# Choosing bake time, dose and quencher for a 50 nm space

Both panels map a model chemically amplified resist, exposed at 193 nm with a 100 nm pitch. Bake time runs horizontally from 20 to 1200 s on a logarithmic scale, and mean dose vertically from 1 to 17 mJ/cm². At every point the quencher is readjusted so that the developed space stays 50 nm wide. A black dot marks the present process: 90 s and 5.6 mJ/cm².

**Panel (a)** has four solid blue curves of constant edge noise, falling from upper left to lower right. From left to right they are 3, 2, 1 and 0.7 nm. Three steep orange dashed lines, leaning slightly right, give the dose latitude: the percentage dose change that alters the width by 10 %. They read 8, 7 and 6 % from left to right. The dot lies just below the 2 nm curve and well to the left of the 8 % line.

**Panel (b)** shows the quencher/acid generator ratio as stacked curves, from 0.1 at the bottom to 0.4 at the top. They descend at short bakes and are nearly flat beyond about 200 s. The dot sits on the thick black curve, 0.19.

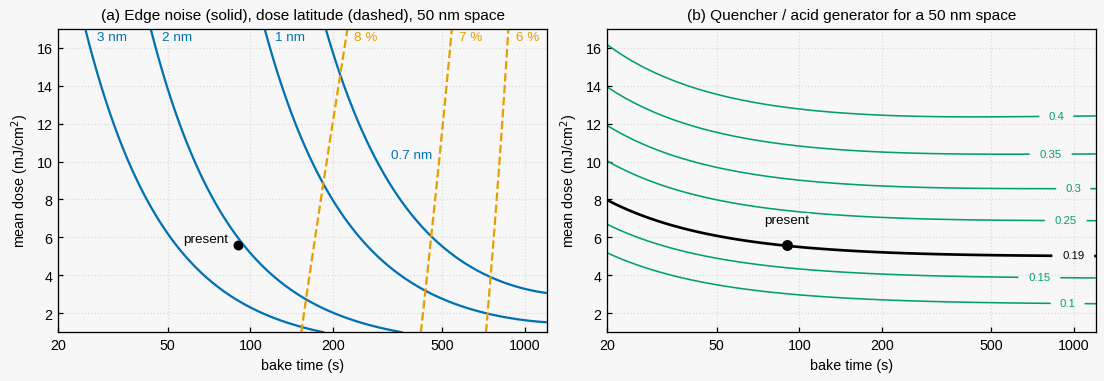

## What it means for the recipe

Suppose the target is edge noise of at most 1 nm with at least 8 % latitude. The allowed region in (a) lies above the 1 nm curve and left of the 8 % line. It is a wedge, and its lowest tip is the cheapest recipe in dose: about 185 s and 8.8 mJ/cm². Carry that point to (b). It falls almost on the green 0.3 curve, so formulate with a quencher ratio of 0.3.

The gain comes mostly from the bake. Photon noise averages over the volume that acid explores by diffusion, which grows as $t^{3/2}$, with $t$ the bake time. Relative to the present process, the number of photons averaged rises by

$$\left(\frac{185}{90}\right)^{3/2}\times\frac{8.8}{5.6}\approx 4.6,$$

of which the bake supplies 2.9 and the dose 1.6. Noise should then fall by $\sqrt{4.6}\approx2.1$, close to the drop from about 2.1 to 1 nm in the map.

Other priorities lead to other settings:

- **Dose fixed at 5.6 mJ/cm².** Move right from the dot to the 1 nm curve, at roughly 260 s. Latitude falls between 7 and 8 %. In (b) this point lies above the 0.19 curve: raise the ratio to about 0.205. Keeping 0.19 would act like an overdose of about 8 %, widening the space by some 10 %.
- **Bake fixed at 90 s.** Move straight up: the 1 nm curve is not reached even at 17 mJ/cm².

So lengthen the bake first, until latitude sets the limit, then buy the remaining noise reduction with dose. Read the quencher ratio from (b) at the final setting. The noise here counts photons only; allow a margin for the randomness of the resist's own molecules.